Dear colleague,

Consider an etch cycle that removes an equal thickness $i$ along the local surface normal and a further depth $v$ along the vertical. On a rough surface with small slopes it lowers the mean height by

$$
\Delta = v + i\left(1+\tfrac12\langle|\nabla h|^2\rangle\right).
$$

A flat film loses $v+i$ in the same cycle, so the excess etch per cycle is $\tfrac12\, i\,\langle|\nabla h|^2\rangle$. The directional depth $v$ does not enter it. Below I derive this from stated premises, find what the quadratic term does to the surface profile, and evaluate the excess for an aluminium oxide film.

## Conventions and premises

The $z$ axis points up, out of the film. The film fills $z<h(\mathbf x)$, where $\mathbf x=(x,y)$ and $h$ is smooth and single-valued, so there are no overhangs. Angle brackets denote the average over the projected area of one lateral period. I write

$$
g=|\nabla h|,\qquad s=\sqrt{1+g^2},\qquad \cos\theta=\frac1s ,
$$

where $\theta$ is the angle between the local normal and the vertical. The rms slope is $\sigma=\sqrt{\langle g^2\rangle}$, taken with both lateral components of the gradient. The symbol $i$ is a length, not the imaginary unit.

The premises are these.

1. **Directional part.** Particles arrive along the vertical with a uniform dose per projected area. Each one removes the same volume at the place where it lands, whatever the local tilt. Nothing is reflected or redeposited.
2. **Isotropic part.** The surface recedes along its normal by the same total depth $i$ everywhere. The reactants reach all places equally, and the film is homogeneous.
3. **Small slopes.** The starting surface is $h_0=\varepsilon f$, with a fixed smooth periodic shape $f$, a fixed depth $i$ and a small number $\varepsilon$. Slopes and second derivatives of $h_0$ are then both of order $\varepsilon$.

## The directional part moves the profile rigidly

A surface element of true area $dA$ has the projected area $dA\cos\theta$, and it receives a dose in proportion to that projection. Let $v$ be the depth removed from a horizontal surface. The volume removed from the tilted element is $v\cos\theta\,dA$, so the recession along the normal is $v\cos\theta$. A recession $\delta$ along the normal shifts the surface by $\delta/\cos\theta$ along a vertical line. The vertical shift is therefore

$$
\frac{v\cos\theta}{\cos\theta}=v .
$$

The two cosines cancel at every slope. Since $h$ is single-valued, each vertical line meets the surface once, and no part shadows another. Hence the directional part replaces $h$ by $h-v$, with the gradient unchanged.

## The isotropic part follows the normals

Let $\tau$ be the depth already removed along the normal, running from $0$ to $i$. A further depth $d\tau$ lowers the surface by $d\tau/\cos\theta=s\,d\tau$ along a vertical line. This gives

$$
\frac{\partial h}{\partial\tau}=-\sqrt{1+|\nabla h|^2}.
$$

The right-hand side depends on the gradient alone, so adding a constant to $h$ changes nothing in the law. The directional shift and the isotropic recession therefore commute. Their order within the cycle, or a division of either into several portions, leaves the final surface the same.

The equation is solved by characteristics. Put $\mathbf p=\nabla h$. The characteristic equations are

$$
\frac{d\mathbf X}{d\tau}=\frac{\partial s}{\partial\mathbf p}=\frac{\mathbf p}{s},\qquad
\frac{d\mathbf p}{d\tau}=0,\qquad
\frac{dZ}{d\tau}=\frac{\mathbf p\cdot\mathbf p}{s}-s=-\frac1s .
$$

The gradient stays constant along each path, so the paths are straight:

$$
\mathbf X=\mathbf x_0+\tau\,\frac{\nabla h_0(\mathbf x_0)}{s_0(\mathbf x_0)},\qquad
Z=h_0(\mathbf x_0)-\frac{\tau}{s_0(\mathbf x_0)} .
$$

The displacement is $\tau$ times the vector $(\mathbf p,-1)/s$. This vector has unit length and points along the inward normal. The new surface is therefore parallel to the old one at distance $\tau$.

The solution gives one height for each lateral position if the map $\mathbf x_0\to\mathbf X$ is one-to-one. Its displacement has derivatives of order $\tau\varepsilon$. For small enough $\varepsilon$ the displacement is a contraction, and the contraction theorem then gives exactly one starting point $\mathbf x_0$ for each $\mathbf X$. Under premise 3 the surface thus remains smooth and single-valued throughout the cycle.

## Expansion for small slopes

At a fixed position $\mathbf x$, the gradient at depth $\tau$ equals the initial gradient at the starting point of the path that ends at $\mathbf x$. That starting point lies at a lateral distance of order $\varepsilon$. The initial gradient changes over this distance by a second derivative times the distance, which is of order $\varepsilon^2$. Therefore

$$
\nabla h(\mathbf x,\tau)=\nabla h_0(\mathbf x)+O(\varepsilon^2),\qquad
|\nabla h(\mathbf x,\tau)|^2=|\nabla h_0(\mathbf x)|^2+O(\varepsilon^3).
$$

The square root expands as

$$
\sqrt{1+g^2}=1+\tfrac12g^2+O(g^4).
$$

Insert both expansions into the recession law and integrate over $\tau$ from $0$ to $i$. To this order the integrand does not depend on $\tau$, so the integration supplies a factor $i$. With the directional shift included, the surface after one cycle is

$$
h_1(\mathbf x)=h_0(\mathbf x)-v-i-\tfrac{i}{2}\,|\nabla h_0(\mathbf x)|^2+O(\varepsilon^3).
$$

This holds point by point. Averaging over the projected area gives

$$
\Delta=\langle h_0\rangle-\langle h_1\rangle
=v+i\left(1+\tfrac12\sigma^2\right)+O(\varepsilon^3),
$$

which is the stated result. The excess over a flat film is

$$
\Delta_{\rm ex}=\tfrac12\,i\,\sigma^2 .
$$

The factor has a geometric meaning. The true area per projected area is $\langle s\rangle$, which equals $1+\tfrac12\sigma^2$ to second order in the slopes. The isotropic part removes material in proportion to the true area, and the directional part in proportion to the projected area.

## Ridges: the mean recession at finite slope

For ridges that run along $y$, the profile depends on $x$ alone, and the average can be found without expanding in the slope. Let $p=\partial h/\partial x$ and $s(p)=\sqrt{1+p^2}$. Differentiating the recession law with respect to $x$ gives

$$
\frac{\partial p}{\partial\tau}=-\frac{\partial}{\partial x}s(p).
$$

For any smooth function $F$ of the slope,

$$
\frac{d}{d\tau}\langle F(p)\rangle
=-\left\langle F'(p)\,s'(p)\,\frac{\partial p}{\partial x}\right\rangle
=-\left\langle\frac{\partial}{\partial x}G(p)\right\rangle=0,
\qquad G'(p)=F'(p)\,s'(p).
$$

The last average vanishes because $G(p)$ is periodic. Choosing $F=s$ shows that $\langle s\rangle$ keeps its initial value while the profile remains smooth. The mean recession in one cycle is then

$$
\Delta_{\rm ridge}=v+i\,\langle s_0\rangle .
$$

Since directional shifts commute with isotropic recession, $N$ cycles act like one isotropic recession of depth $Ni$ and one shift $Nv$. The mean recession after $N$ cycles is $N\Delta_{\rm ridge}$, as long as the profile is still smooth at depth $Ni$.

Smoothness can be read from the paths. Along the ridge profile,

$$
\frac{dX}{dx_0}=1+\tau\,\frac{h_0''}{s_0^3}.
$$

This stays positive until $\tau$ reaches the smallest radius of curvature on the convex, hill-like parts. For a cosine profile $h_0=a\cos qx$ the smallest radius sits at the crest, where $-h_0''$ is largest and $s_0$ is smallest. The condition is

$$
Ni<R_c,\qquad R_c=\frac{1}{aq^2}.
$$

The error of the quadratic formula can also be bounded for ridges. From $(1+\tfrac12g^2)^2-s^2=\tfrac14g^4$ it follows that

$$
0\le 1+\tfrac12g^2-s=\frac{g^4/4}{1+\tfrac12g^2+s}\le\tfrac18g^4 .
$$

The quadratic formula thus overestimates the excess of a ridge profile by at most $\tfrac18\,i\,\langle g^4\rangle$ per cycle.

## What the quadratic term does to the profile

The one-cycle map contains $v$ in the uniform shift and nowhere else. The term that is quadratic in the slope has the coefficient $-i/2$. To see its action, take $h_0=a\cos qx$. With $\sin^2 qx=\tfrac12(1-\cos2qx)$ the map gives, to second order in the amplitude,

$$
h_1=a\cos qx-v-i-\tfrac14\,i\,a^2q^2+\tfrac14\,i\,a^2q^2\cos2qx .
$$

A component with half the wavelength has appeared. Its effect on the curvature is

$$
-h_1''(\text{crest})=aq^2+i\,a^2q^4,\qquad
h_1''(\text{trough})=aq^2-i\,a^2q^4 .
$$

Crests sharpen and troughs flatten. The parallel surface confirms this: its crest radius is $R_c-i$, and $1/(R_c-i)$ has the first-order term $i/R_c^2=i\,a^2q^4$.

The connection with kinetic roughening needs two further premises. Let each cycle also add a random height $\eta_n(\mathbf x)$, smooth on the lateral scale considered, and a linear smoothing $\nu\nabla^2h$, where $\nu$ and the statistics of $\eta_n$ do not depend on the surface. To second order in the slopes of the isotropic law, the surface then obeys

$$
h_{n+1}=h_n-(v+i)+\nu\nabla^2h_n-\tfrac{i}{2}|\nabla h_n|^2+\eta_n .
$$

This is a cycle-by-cycle form of the Kardar–Parisi–Zhang equation. In the convention where the quadratic term is written $\tfrac12\lambda|\nabla h|^2$, its coefficient is

$$
\lambda=-i\quad\text{per cycle}.
$$

For $i=0$ the map is linear in $h_n$ apart from added terms, and each lateral Fourier component evolves without the others. Within these premises the isotropic part is therefore the sole source of the nonlinear coupling in kinetic roughening.

The coupling does not by itself fix whether the surface becomes rougher. Let $\delta h=h-\langle h\rangle$. Without noise and linear smoothing, the height variance changes in one cycle by

$$
\langle\delta h_1^2\rangle-\langle\delta h_0^2\rangle
=-i\,\langle\delta h_0\,|\nabla h_0|^2\rangle+O(\varepsilon^4).
$$

For the profile $a(\cos qx+b\cos2qx)$ with fixed $b$, the leading term is $-\tfrac34\,i\,b\,a^3q^2$. It lowers the variance for positive $b$ and raises it for negative $b$.

## A test by tilting, and how to assign a process step

Suppose the film has an overall small tilt $\mathbf m$ on top of its periodic roughness $\phi$, so that $\nabla h=\mathbf m+\nabla\phi$. The average of $\nabla\phi$ is zero, and the cross term vanishes:

$$
\Delta(\mathbf m)=v+i\left(1+\tfrac12|\mathbf m|^2+\tfrac12\langle|\nabla\phi|^2\rangle\right).
$$

Here $\Delta$ is measured along the particle direction, and the particles keep that direction when the film is tilted. The second derivative of $\Delta$ with respect to the magnitude of the tilt equals $i$. Under the premises above, a series of tilted films thus yields $i$ separately from $v$.

The slope law decides which symbol a process step belongs to. If a plasma step modifies a layer of equal normal thickness $d$ everywhere, and this layer is then removed completely, the surface recedes by $d$ along the normal. That step adds $d$ to $i$, even if its ions arrive vertically.

Premise 1 matters in the same way. Let the volume removed per particle vary with tilt as $1+c\tan^2\theta$. Since $\tan\theta=g$, the vertical shift becomes $v(1+cg^2)$, and the coefficient of the quadratic term becomes

$$
\lambda=-(i+2cv).
$$

The directional part drops out of $\lambda$ when $c=0$, which is what premise 1 states.

## Illustration: an aluminium oxide film

Take a model $\mathrm{Al_2O_3}$ film with the rms slope $\sigma=$ 0.2. I assume an isotropic depth $i=$ 0.08 nm and a directional depth $v=$ 0.04 nm per cycle. The results below belong to this model.

The excess per cycle is

$$
\Delta_{\rm ex}=\tfrac12\,i\,\sigma^2 ,
$$

which gives 1.60 pm. The mean recession per cycle compares as follows.

| Surface | Mean recession per cycle (nm) |
|---|---|
| flat | 0.1200 |
| rough, quadratic formula | 0.1216 |

The rough film loses 1.33 percent more per cycle than the flat one.

To check the expansion at this slope, let the roughness consist of cosine ridges with an assumed wavelength of 200 nm. Their mean square slope is $\tfrac12a^2q^2$, so the amplitude is $a=\sqrt2\,\sigma/q$, or 9.00 nm. The true area per projected area is

$$
\langle s_0\rangle=\frac1{2\pi}\int_0^{2\pi}\sqrt{1+2\sigma^2\sin^2u}\;du ,
$$

which evaluates to 1.0197. The excess from the full ridge formula, $i(\langle s_0\rangle-1)$, is 1.58 pm per cycle. It lies below the quadratic value, as the bound requires.

The excess etch per cycle is plotted against the rms slope $\sigma$ for cosine ridges, from the quadratic formula and from the full ridge formula, with the isotropic depth held at $i=$ 0.08 nm. The two curves nearly coincide at the model film's slope of 0.2. At larger slopes they separate, and the quadratic formula increasingly overestimates the excess.

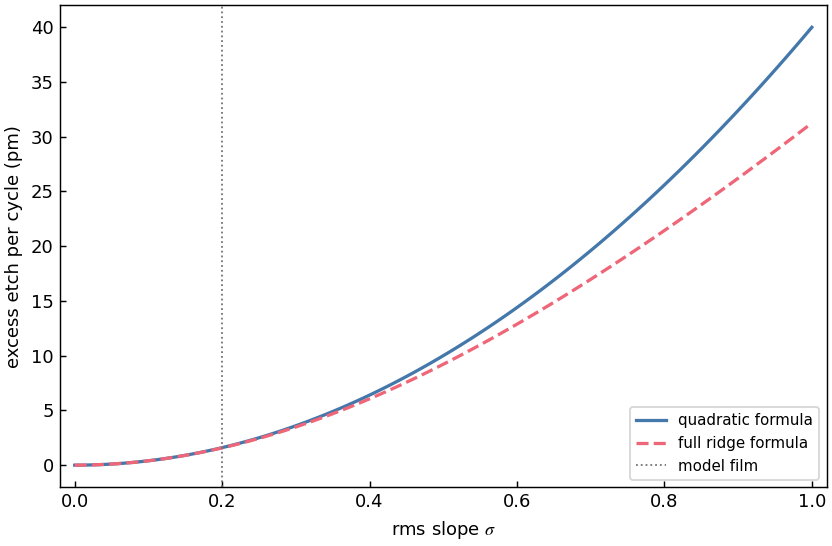

Finally, let the film undergo an assumed 200 cycles. The total isotropic depth is 16 nm, which is smaller than the initial crest radius of 113 nm. The ridges therefore stay smooth, and $\langle s\rangle$ keeps its value through all these cycles. The accumulated excess is 0.315 nm of mean height, and the directional part contributes nothing to it.